# Electron-phonon vertex and dynamical matrix when the orbitals move with the atoms

A displaced atom carries its orbitals with it, so a lattice wave changes both the Hamiltonian matrix $H$ and the overlap matrix $S$ of a tight-binding model. This tutorial derives the resulting Varma-Weber vertex, obtains the dynamical matrix from the electronic grand potential, and evaluates both for a metallic chain with one orbital per atom.

## 1. Premises and conventions

1. A crystal has $N$ cells with periodic boundary conditions and one atom of mass $M$ per cell. Atom $l$ sits at $\mathbf R_l+\mathbf u_l$, and the lattice vectors are held fixed.
2. Each atom carries real orbitals that move rigidly with it. The block between atoms $l\neq m$ depends on their separation,
$$H_{lm}=H(\mathbf R_m-\mathbf R_l+\mathbf u_m-\mathbf u_l),\qquad S_{lm}=S(\mathbf R_m-\mathbf R_l+\mathbf u_m-\mathbf u_l),$$
while the on-site blocks are constant. $S$ is positive definite.
3. Electrons are independent, have two spin states per orbital state, and stay in equilibrium at temperature $T>0$ and fixed chemical potential $\mu$ as the atoms move.
4. The rest of the energy is a pair potential $\varphi(\mathbf R)$.

The energy for the atomic motion is $U=\Omega+\tfrac12\sum_{l\neq m}\varphi$, with
$$\Omega=2\sum_n w(E_n),\qquad w(E)=-k_BT\ln\!\left(1+e^{(\mu-E)/k_BT}\right),\qquad w'(E)=f(E).$$
Here $f$ is the Fermi function. The levels follow from $Hc_n=E_nSc_n$ with $c_m^\dagger Sc_n=\delta_{mn}$.

The undisplaced lattice is force-free: translation symmetry makes all atomic forces equal, and their sum vanishes because $U$ depends on position differences. The harmonic problem therefore needs the second derivatives of $U$. With
$$\Phi_{\alpha\beta}(\mathbf q)=\sum_m\frac{\partial^2U}{\partial u_{0\alpha}\,\partial u_{m\beta}}\,e^{i\mathbf q\cdot\mathbf R_m},\qquad D_{\alpha\beta}=\frac{\Phi_{\alpha\beta}}{M},$$
the eigenvalues of $D$ are the squared angular frequencies.

## 2. Second derivative of the grand potential

Let the atoms move along a fixed real pattern with amplitude $\eta$. Subscripts 1 and 2 denote first and second derivatives with respect to $\eta$ at $\eta=0$.

**A matrix with the right eigenvalues.** Define $X=S^{-1}H$. Then $Xc_n=E_nc_n$, so $\Omega=2\,\mathrm{Tr}\,w(X)$. Differentiating $SX=H$ once and twice gives
$$X_1=S^{-1}(H_1-S_1X),\qquad X_2=S^{-1}(H_2-S_2X-2S_1X_1).$$

Collect the $c_n$ as columns of a matrix $Z$. Normalization gives $Z^{-1}=Z^\dagger S$, so the elements of $X_1$ in the eigenbasis are
$$V_{mn}=c_m^\dagger(H_1-E_nS_1)c_n .$$
With $W_{mn}=c_m^\dagger S_1c_n$, the diagonal elements of $X_2$ are
$$(Z^{-1}X_2Z)_{nn}=c_n^\dagger(H_2-E_nS_2)c_n-2\sum_mW_{nm}V_{mn}.$$

**Derivative of a matrix function.** For a power, the product rule gives $(X^r)_1=\sum_{j=0}^{r-1}X^jX_1X^{r-1-j}$. Two consequences follow. Under the trace, cyclic permutation yields $\Omega_1=2\,\mathrm{Tr}[f(X)X_1]$. In the eigenbasis, the geometric sum yields
$$[f(X)]_{1,mn}=F_{mn}V_{mn},\qquad F_{mn}=\frac{f_n-f_m}{E_n-E_m},$$
where $F_{mn}$ means $f'(E_n)$ if $E_m=E_n$. Both statements extend from polynomials to the smooth functions $w$ and $f$, because polynomials can approximate such a function and its first derivative uniformly on an interval containing the spectrum.

Differentiating $\Omega_1$ once more gives
$$\Omega_2=2\sum_nf_n\,c_n^\dagger(H_2-E_nS_2)c_n+2\sum_{mn}\left[F_{mn}V_{mn}V_{nm}-2f_nW_{nm}V_{mn}\right].\tag{1}$$

**A symmetric vertex.** The matrix $V$ is not Hermitian, since it contains the energy of its right-hand state. Define instead
$$g_{mn}=c_m^\dagger\left(H_1-\tfrac{E_m+E_n}{2}S_1\right)c_n,\tag{2}$$
so that $g_{nm}=g_{mn}^*$. With $\Delta=E_n-E_m$,
$$V_{mn}=g_{mn}-\tfrac{\Delta}{2}W_{mn},\qquad V_{nm}=g_{nm}+\tfrac{\Delta}{2}W_{nm}.$$
Insert these in (1) and average each term with its partner under $m\leftrightarrow n$. Two imaginary parts arise: $+i(f_n-f_m)\,\mathrm{Im}(g_{mn}W_{mn}^*)$ from the first product and the same expression with a minus sign from the second. They cancel. The terms in $|W|^2$ have coefficients $-\tfrac14$ and $+\tfrac12$ times $(f_n-f_m)\Delta$. The square bracket in (1) thus becomes
$$F_{mn}|g_{mn}|^2+\tfrac14(f_n-f_m)(E_n-E_m)|W_{mn}|^2-(f_n+f_m)\,\mathrm{Re}(g_{mn}W_{mn}^*).\tag{3}$$
The energy denominator now multiplies the symmetric vertex alone. The two other terms exist because the overlap changes, and they contain no denominator.

At equal energies, $g$ also has a direct electronic meaning. Write the zeroth-order state of a degenerate level $E$ as $\sum_na_nc_n$. Projecting the first-order part of $Hc=ESc$ on $c_m$ gives $\sum_ng_{mn}a_n=E^{(1)}a_m$. The vertex is the matrix that couples and splits the degenerate states.

## 3. The vertex as a difference of lattice sums

Bloch states are $c_{\mathbf kn}(l)=N^{-1/2}A_{\mathbf kn}e^{i\mathbf k\cdot\mathbf R_l}$. The columns $A$ solve
$$H(\mathbf k)A=ES(\mathbf k)A,\qquad A^\dagger S(\mathbf k)A=1,\qquad H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R),$$
with $S(\mathbf k)$ defined in the same way.

Take the displacement wave $u_{l\alpha}=N^{-1/2}e^{i\mathbf q\cdot\mathbf R_l}$ and set $\mathbf k'=\mathbf k+\mathbf q$. Complex patterns are allowed because first derivatives are linear in the pattern. For any matrix $G$ with blocks $G(\mathbf R)$,
$$c_{\mathbf k'}^\dagger G_1c_{\mathbf k}=\frac{1}{N^{3/2}}\sum_{l\neq m}e^{-i\mathbf k'\cdot\mathbf R_l}\left(e^{i\mathbf q\cdot\mathbf R_m}-e^{i\mathbf q\cdot\mathbf R_l}\right)e^{i\mathbf k\cdot\mathbf R_m}\,A_{\mathbf k'}^\dagger\,\partial_\alpha G(\mathbf R_m-\mathbf R_l)\,A_{\mathbf k}.$$
Put $\mathbf R=\mathbf R_m-\mathbf R_l$. In the first term the phases combine to $e^{i\mathbf k'\cdot\mathbf R}$, since the displaced atom is the one at $\mathbf R_m$. In the second they combine to $e^{i\mathbf k\cdot\mathbf R}$. The remaining sum over $l$ gives $N$.

Apply this to $G=H-\bar ES$, with $\bar E=\tfrac12(E_{\mathbf k}+E_{\mathbf k'})$ held constant during differentiation. The matrix element is $N^{-1/2}g_\alpha$, where
$$\boxed{\,g_\alpha(\mathbf k',\mathbf k)=A_{\mathbf k'}^\dagger\left[\gamma_\alpha(\mathbf k';\bar E)-\gamma_\alpha(\mathbf k;\bar E)\right]A_{\mathbf k}\,}\tag{4}$$
$$\gamma_\alpha(\mathbf k;E)=\sum_{\mathbf R\neq0}e^{i\mathbf k\cdot\mathbf R}\,\partial_\alpha\left[H(\mathbf R)-E\,S(\mathbf R)\right].$$
Both lattice sums use the same energy $\bar E$. For two states at the Fermi energy, $\bar E=E_F$. Defining the gradient with respect to $-\mathbf R$ would reverse the overall sign of $g_\alpha$ and leave products of two vertices unchanged.

The same calculation with $G=S$ gives the overlap element $N^{-1/2}W_\alpha$, with
$$W_\alpha=A_{\mathbf k'}^\dagger[\sigma_\alpha(\mathbf k')-\sigma_\alpha(\mathbf k)]A_{\mathbf k},\qquad \sigma_\alpha(\mathbf k)=\sum_{\mathbf R\neq0}e^{i\mathbf k\cdot\mathbf R}\,\partial_\alpha S(\mathbf R).$$

## 4. The dynamical matrix

The second derivative along a pattern is a quadratic form. Its associated bilinear form, evaluated with a wave $-\mathbf q$ along $\alpha$ and a wave $+\mathbf q$ along $\beta$, is $\Phi_{\alpha\beta}(\mathbf q)$. The wave $-\mathbf q$ supplies the complex conjugate vertex. Both second-derivative blocks contain the factor
$$\left(e^{-i\mathbf q\cdot\mathbf R_m}-e^{-i\mathbf q\cdot\mathbf R_l}\right)\left(e^{i\mathbf q\cdot\mathbf R_m}-e^{i\mathbf q\cdot\mathbf R_l}\right)=2(1-\cos\mathbf q\cdot\mathbf R).$$
Let unprimed quantities belong to $(\mathbf k,n)$ and primed ones to $(\mathbf k+\mathbf q,n')$. Equations (1) and (3) then give $\Phi=\Phi^{(0)}+\Phi^{(1)}+\Phi^{(2)}$, with
$$\Phi^{(0)}_{\alpha\beta}=\sum_{\mathbf R\neq0}(1-\cos\mathbf q\cdot\mathbf R)\,\partial_\alpha\partial_\beta\varphi(\mathbf R),$$
$$\begin{aligned}\Phi^{(1)}_{\alpha\beta}={}&\frac2N\sum_{\mathbf kn}f\,A^\dagger\Big[\sum_{\mathbf R\neq0}2(1-\cos\mathbf q\cdot\mathbf R)\,e^{i\mathbf k\cdot\mathbf R}\,\partial_\alpha\partial_\beta(H-ES)(\mathbf R)\Big]A\\&+\frac2N\sum_{\mathbf knn'}\Big[\tfrac14(f-f')(E-E')W_\alpha^*W_\beta-\tfrac12(f+f')(g_\alpha^*W_\beta+W_\alpha^*g_\beta)\Big],\end{aligned}$$
$$\boxed{\,\Phi^{(2)}_{\alpha\beta}(\mathbf q)=\frac2N\sum_{\mathbf knn'}\frac{f-f'}{E-E'}\,g_\alpha^*\,g_\beta\,}\tag{5}$$
In the gradient $\partial_\alpha\partial_\beta(H-ES)$, the energy $E$ is a constant.

Because $f$ falls with energy, the ratio in (5) is negative. For any polarization $\mathbf e$,
$$\sum_{\alpha\beta}e_\alpha^*\Phi^{(2)}_{\alpha\beta}e_\beta=\frac2N\sum_{\mathbf knn'}\frac{f-f'}{E-E'}\Big|\sum_\alpha g_\alpha e_\alpha\Big|^2\le0 .$$
Adding $\Phi^{(2)}$ to the other two parts therefore cannot raise any squared phonon frequency.

## 5. Closed form for a one-band chain

Consider atoms with spacing $a$, one orbital each, and longitudinal motion. Neighbors at distance $d$ have hopping $h(d)$, overlap $s(d)$ and pair energy $\varphi(d)$; more distant pairs do not interact. The on-site energy is the zero of energy. Primes on $h$, $s$ and $\varphi$ denote derivatives at $d=a$. With $x=ka$,
$$S_x=1+2s\cos x,\qquad E_x=\frac{2h\cos x}{S_x},\qquad A_x=S_x^{-1/2}.$$

**Vertex.** The neighbors at $+a$ and $-a$ have opposite gradients, so $\gamma(x;E)=2i(h'-Es')\sin x$. Let $\theta=qa$ and label a transition by its mean momentum $p$, so that $x=p-\theta/2$ and $x'=p+\theta/2$. Since $\sin x'-\sin x=2\cos p\,\sin(\theta/2)$,
$$g=\frac{4i\cos p\,\sin(\theta/2)}{\sqrt{S_xS_{x'}}}\,J,\qquad J=h'-\bar Es'.\tag{6}$$
The overlap element $W$ has the same form with $J$ replaced by $s'$.

**Effective spring.** Every part of $\Phi$ now contains $2(1-\cos\theta)=4\sin^2(\theta/2)$. For $N\to\infty$ the sum $N^{-1}\sum_k$ becomes $\int dx/2\pi$ over one period. The integrands are even, so half a period suffices. Hence
$$M\omega^2=4\sin^2(\theta/2)\,C(\theta),\qquad C=\varphi''+C_1+C_2,\tag{7}$$
$$\begin{aligned}C_1={}&\frac2\pi\int_0^\pi dx\,\frac{2\cos x}{S_x}f_x\,(h''-E_xs'')\\&+\frac2\pi\int_0^\pi dp\,\frac{4\cos^2p}{S_xS_{x'}}\Big[\tfrac14(f-f')(E-E')s'^2-(f+f')Js'\Big],\end{aligned}$$
$$C_2=\frac2\pi\int_0^\pi dp\,\frac{4\cos^2p}{S_xS_{x'}}\,\frac{f-f'}{E-E'}\,J^2 .$$

**A stable form of the ratio.** Near $p=0$ both $f-f'$ and $E-E'$ vanish. Subtracting the two band energies over a common denominator gives
$$E'-E=-\frac{4h\sin p\,\sin(\theta/2)}{S_xS_{x'}} .$$
Let $y=(E-\mu)/2k_BT$, define $y'$ likewise, and set $\delta=y'-y$. From $f=\tfrac12(1-\tanh y)$,
$$\frac{f-f'}{E-E'}=-\frac{\sinh\delta}{4k_BT\,\delta\,\cosh y\,\cosh y'}.\tag{8}$$
This form is smooth at $\delta=0$. For two states at the chemical potential it equals $-1/(4k_BT)$, so such transitions gain weight on cooling.

**Connection with velocity.** Suppose hopping and overlap decay at a common rate $\kappa$, so that $h'=-\kappa h$ and $s'=-\kappa s$. Differentiating $E_xS_x=2h\cos x$ gives
$$\hbar v=\frac{dE}{dk}=-\frac{2a(h-Es)\sin x}{S_x},\qquad\text{hence}\qquad \gamma(x;E_x)=\frac{i\kappa}{a}S_x\,\hbar v .$$
At $p=0$ the transition runs from $-k$ to $k$. Both states have the same $E$ and $S_x$, and the normalization factors cancel $S_x$:
$$g=\frac{i\kappa\hbar}{a}\,(v'-v).$$
Here $v'=-v$, so the two velocities add in magnitude. When $\theta=2k_Fa$, these states also lie at the chemical potential. The large vertex then meets the large weight from (8), which is how opposite velocities near the Fermi energy soften a phonon.

## 6. Numerical illustration

Take a model metallic chain at 300 K with the following assumed parameters:

- hopping $h$ = −1 eV and overlap $s$ = 0.1;
- common decay rate $\kappa$ = 10 nm⁻¹, so that $h''=\kappa^2h$ and $s''=\kappa^2s$;
- pair stiffness $\varphi''$ = 500 eV/nm²;
- atomic mass $M$ = 60 amu.

The chemical potential is placed at the band energy for $k_Fa=\pi/3$, which gives $\mu$ = −0.909 eV. The wave with $\theta=2\pi/3$ then connects the two Fermi points. The zone-boundary wave, $\theta=\pi$, serves as a comparison. Evaluating (7) with (8) gives:

| Quantity | $\theta=2\pi/3$ | $\theta=\pi$ |
|---|---|---|
| $C_1$ (eV/nm²) | −63.9 | −65.3 |
| $C_2$ (eV/nm²) | −240 | −59.9 |
| $C$ (eV/nm²) | 196 | 375 |
| $\hbar\omega$ (meV) | 20.2 | 32.3 |
| $\hbar\omega$ with $C_2$ omitted (meV) | 30.2 | 34.8 |

Both effective springs are positive, so both model modes are stable. The magnitude of $C_2$ at $\theta=2\pi/3$ is 4.01 times that at $\theta=\pi$. The band term lowers the phonon energy by 9.97 meV at $\theta=2\pi/3$ and by 2.49 meV at the zone boundary. In this model, the stronger softening occurs at the wavevector that joins the two Fermi points.

The integrand of $C_2$, including the prefactor $2/\pi$, is plotted against the mean momentum $p$ for both waves, at 300 K and with the chain parameters above. For $\theta=2\pi/3$ it has a deep negative peak at $p=0$, where the transition joins the two Fermi points. For $\theta=\pi$ it vanishes there and has no comparable peak at any $p$.

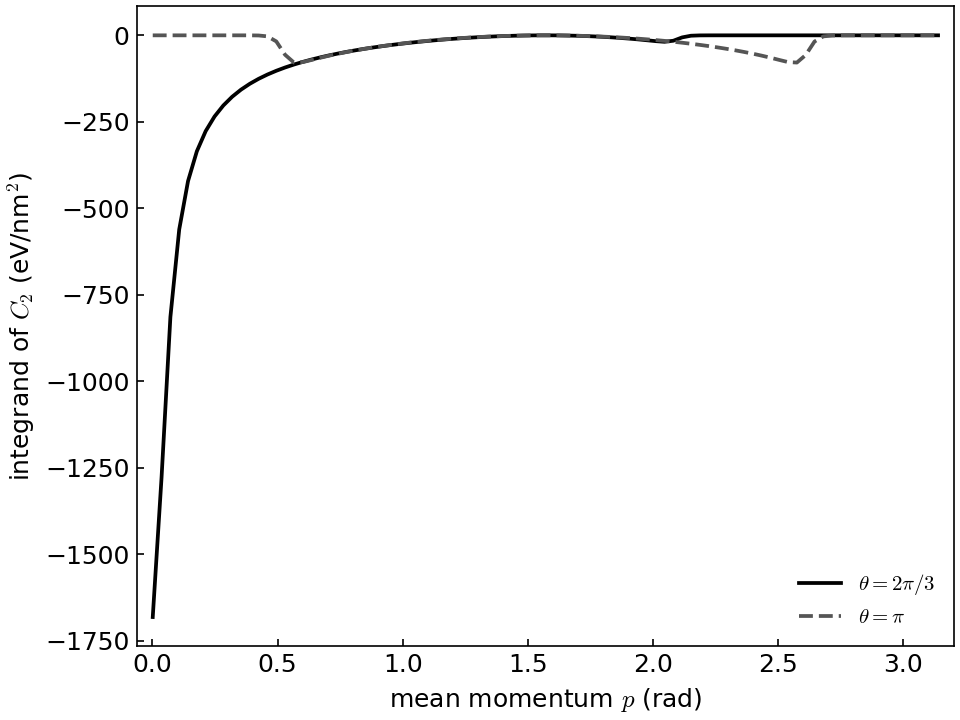

